**Diffusive threshold of a random laser**

**1. Setting and premises**

A random laser has gain and scatterers but no mirrors. Scattering lengthens the path of light inside the gain medium, and lasing starts when amplification along this path outweighs escape through the boundary. The derivation below turns this balance into a critical size. It treats d = 3 (light travels in all directions of space) and d = 2 (light travels in the plane of a film) together.

The premises are:

P1. Intensities add. Interference between different scattering paths is left out, as is polarisation.

P2. Light travels at one energy velocity v. In the film it stays in one guided mode, and light scattered out of the plane counts as loss.

P3. Scatterers are distributed uniformly and without preferred orientation. The mean path between scattering events is l_s, and the mean cosine of the scattering angle is m. The transport mean free path is defined as l_t = l_s/(1 − m).

P4. The gain is uniform and unsaturated. Along a path of length s, the intensity is multiplied by exp(s/l_g). Here 1/l_g is the net gain coefficient for intensity: gain minus absorption and, in the film, minus out-of-plane loss.

P5. Light that leaves the medium does not return, and the boundary reflects nothing.

P6. The angular distribution of the light is nearly isotropic, so that it may be cut off after the term linear in direction.

P7. Without gain, the stored light would decay slowly compared with the rate v/l_t at which scattering randomises direction.

**2. Transport equation and energy balance**

Let ŝ be a unit vector of direction and u(r, ŝ, t) the energy density per unit angle (d = 2) or per unit solid angle (d = 3). Streaming, scattering and gain give

∂u/∂t + v ŝ·∇u = −(v/l_s) u + (v/l_s) ∫ p(ŝ·ŝ′) u(ŝ′) dŝ′ + (v/l_g) u.   (1)

The function p is the probability density for scattering from ŝ′ into ŝ, with ∫ p dŝ = 1. Two moments of u are needed:

W = ∫ u dŝ   (energy density),
J = v ∫ ŝ u dŝ   (energy flux).

Integrate (1) over all directions. The two scattering terms cancel because p is normalised, which leaves

∂W/∂t + ∇·J = (v/l_g) W.   (2)

Scattering redirects energy but does not create or remove it, so l_s is absent from (2).

**3. From transport to diffusion**

Multiply (1) by vŝ and integrate again. By symmetry about the incoming direction, ∫ ŝ p(ŝ·ŝ′) dŝ = m ŝ′. The scattering terms therefore combine to −(v/l_s)(1 − m) J = −(v/l_t) J, and

∂J/∂t + v² ∇·∫ ŝŝ u dŝ = −(v/l_t) J + (v/l_g) J.   (3)

To close the equations, use P6. Let Ω be the full range of directions, 2π for d = 2 and 4π for d = 3. The distribution linear in ŝ that reproduces both W and J is

u = (1/Ω) [W + (d/v) J·ŝ].   (4)

The factor d follows from the average of the square of one direction component. The squares of all d components add to 1 and have equal averages, so each average is 1/d.

Insert (4) into the second term of (3). The part with J contains three factors of ŝ and vanishes on reversing ŝ. The part with W gives ∫ ŝŝ u dŝ = (W/d) times the unit matrix. Hence

∂J/∂t + (v²/d) ∇W = −(v/l_t) J + (v/l_g) J.   (5)

Now take a mode that changes in time as exp(σt). Equation (5) becomes

(v/l_t − γ) J = −(v²/d) ∇W,   with γ = v/l_g − σ.   (6)

The quantity γ is the decay rate the same mode would have without gain, since uniform gain multiplies every solution of the gain-free equation by exp(vt/l_g). Premise P7 says that γ is small compared with v/l_t. Dropping γ from the bracket gives Fick's law:

J = −D ∇W,   D = v l_t/d.   (7)

Substitution in (2) gives the diffusion equation with gain:

∂W/∂t = D ∇²W + (v/l_g) W.   (8)

The diffusion coefficient is v l_t/3 for transport in space and v l_t/2 for transport in a plane.

**4. The boundary and the extrapolation length**

By P5, no energy enters from outside. Let n be the outward normal, J_n the outward component of J, and θ the angle between ŝ and the inward normal, so that J·ŝ = −J_n cos θ for the normal part of the flux. A tangential part of J averages out of the energy crossing the boundary.

For d = 2, the inward flux is

F_in = v ∫ cos θ · (1/2π) [W − (2/v) J_n cos θ] dθ, with θ from −π/2 to π/2.

The integral of cos θ over this range is 2, and that of cos²θ is π/2. Therefore

F_in = vW/π − J_n/2.

Setting F_in = 0 gives J_n = 2vW/π. With J_n = −(v l_t/2) ∂W/∂n, this becomes

W = −z_e ∂W/∂n,   z_e = π l_t/4   (d = 2).   (9)

For d = 3, the corresponding integration over the inward hemisphere gives F_in = vW/4 − J_n/2. Setting this to zero yields J_n = vW/2, and with J_n = −(v l_t/3) ∂W/∂n,

W = −z_e ∂W/∂n,   z_e = 2 l_t/3   (d = 3).   (10)

The straight line that continues W beyond the boundary with its slope at the boundary reaches zero at distance z_e. This distance is the extrapolation length. The working condition is then W = 0 on a boundary moved outwards by z_e. Section 7 compares this replacement with condition (9) for a disc.

**5. Growth rate and the general threshold**

Consider a bounded, connected medium with W = 0 on its moved boundary. The Laplacian then has a complete orthogonal set of modes φₙ with

∇²φₙ = −Bₙ² φₙ.

Write W as a sum of aₙ(t) φₙ and insert it into (8). Each amplitude evolves independently:

daₙ/dt = (v/l_g − D Bₙ²) aₙ.   (11)

The first term is amplification and the second is escape. The mode with the smallest Bₙ, called B, has the largest growth rate. It can be chosen positive throughout the interior. Every other mode with a larger Bₙ is orthogonal to it and must change sign. A mode without a sign change is therefore the lowest one, which gives a simple way to identify it.

A positive initial energy density has a positive overlap with this lowest mode, so the mode is present from the start. The stored energy grows if v/l_g > D B². With D = v l_t/d, the velocity cancels:

B² < d/(l_t l_g).   (12)

At threshold, γ = D B² = v/l_g. Without gain, the energy in the lowest mode would thus fall by a factor e while light covers a path of length l_g.

**6. Critical sizes**

It remains to find B for each shape. For a slab or a long cylinder, W is taken as independent of the endless coordinates. A variation cos(qz) along such a coordinate would add q² to B² and so increase escape.

*Slab.* Let L_e be the thickness between the moved faces. The function cos(πx/L_e), with x measured from the midplane, is positive inside and zero at both faces. Its second derivative gives B = π/L_e.

*Sphere.* Let R_e be the moved radius and put φ = χ/r. The radial equation reduces to d²χ/dr² = −B²χ. A finite φ at the centre requires χ(0) = 0, so χ = sin(Br). The first zero lies at the moved surface if B = π/R_e.

*Cylinder and disc.* The radial equation is

d²φ/dr² + (1/r) dφ/dr + B²φ = 0.

Its solution that stays finite at the centre is the Bessel function J₀(Br). The first zero of J₀ is j = 2.405, so B = j/R_e.

Insert these values into (12). For transport in space, d = 3, the medium is above threshold when

- slab of thickness L: L + 4l_t/3 > π √(l_t l_g/3);
- sphere of radius R: R + 2l_t/3 > π √(l_t l_g/3);
- long cylinder of radius R: R + 2l_t/3 > j √(l_t l_g/3).

The slab has two faces, so its thickness receives the extrapolation length twice.

For transport in a plane, d = 2, the condition for a disc of radius R is

R + π l_t/4 > j √(l_t l_g/2).   (13)

The disc and the long cylinder share the same Bessel function but have different diffusion coefficients. In the cylinder, part of the motion runs along the axis and brings light no closer to the surface. In the disc, all motion lies in the plane. At equal l_t and l_g, the moved critical radius of the disc is therefore larger by the factor √(3/2).

**7. Using the disc result**

*Critical radius.* Solving (13) for the physical radius gives

R_th = j √(l_t l_g/2) − π l_t/4.   (14)

*Threshold gain.* If the radius is fixed by a mask, the net gain coefficient needed is

g_th = j² l_t / [2 (R + π l_t/4)²].   (15)

The logarithmic derivative of (15) with respect to l_t is

(R − π l_t/4) / [l_t (R + π l_t/4)].

It is positive when R exceeds the extrapolation length. In that range, a shorter transport mean free path lowers the required net gain coefficient. This statement compares discs at fixed R; any extra out-of-plane loss caused by additional scatterers must be included in the net gain available.

*Check of the moved boundary.* Condition (9) can also be applied at the physical rim. Since the derivative of J₀ is −J₁, the function J₀(Br) satisfies it if

J₀(BR) = B z_e J₁(BR).   (16)

Put BR = j − δ with small δ. To first order, J₀(j − δ) = δ J₁(j), while the right side is B z_e J₁(j). Hence δ = B z_e, or B(R + z_e) = j. Moving the rim outwards by z_e therefore reproduces (16) to first order in B z_e.

*Check of the flux law.* At threshold, γ = v/l_g. Keeping γ in (6) changes the bracket to v(1/l_t − 1/l_g). This amounts to replacing l_t in both D and z_e by

l_t* = l_t/(1 − l_t/l_g).   (17)

The same replacement in (14) shows how much the dropped term changes the critical radius within the linear angular distribution (4).

**8. Numerical illustration: a CsPbBr₃ film with TiO₂ scatterers**

Consider a model CsPbBr₃ film that supplies the gain and contains TiO₂ particles as scatterers. The film is patterned into a disc and pumped uniformly over its whole area. Premises P1 to P7 apply, with light confined to the film plane.

Two model parameters are assumed: a transport mean free path l_t = 5 µm and a net gain coefficient 1/l_g = 100 cm⁻¹. The results below belong to this model film.

Step 1. The gain length is the inverse of the net gain coefficient:

l_g = 100 µm.

Step 2. The moved critical radius is

j √(l_t l_g/2) = 38.0 µm.

Step 3. The extrapolation length is

z_e = π l_t/4 = 3.93 µm.

Step 4. Subtracting it gives the physical critical radius:

R_th = 34.1 µm.

A larger disc has net growth of its stored light; a smaller one loses light faster than it gains it.

Step 5. Solving (16) numerically, with B = √(2/(l_t l_g)), gives a critical radius of 34.0 µm. The moved-boundary result is larger by 0.42 percent.

Step 6. Here l_t/l_g = 0.050. Using l_t* from (17) in (14) gives 34.9 µm, which is 2.3 percent above R_th.

Step 7. For a disc of radius 50 µm, equation (15) gives a threshold gain coefficient of 49.7 cm⁻¹. The assumed net gain coefficient exceeds this value, so the disc is above threshold. The difference, 50.3 cm⁻¹, is the initial growth of the lowest mode per unit path length. Multiplied by v, it gives the growth rate in time.

Step 7 is extended here to other disc radii: the curve shows the threshold gain coefficient (15) against R at fixed l_t = 5 µm, and the horizontal line marks the assumed net gain coefficient of 100 cm⁻¹. The two meet at the critical radius R_th = 34.1 µm; larger discs lie above threshold, because their curve runs below the line. At R = 50 µm, the vertical distance between line and curve is the initial growth per unit path length.

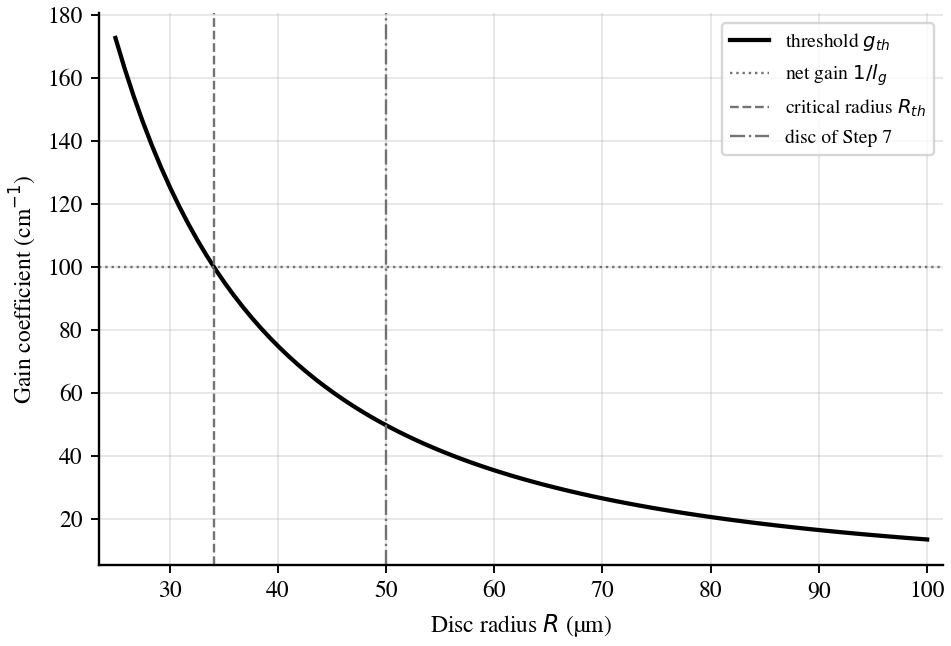

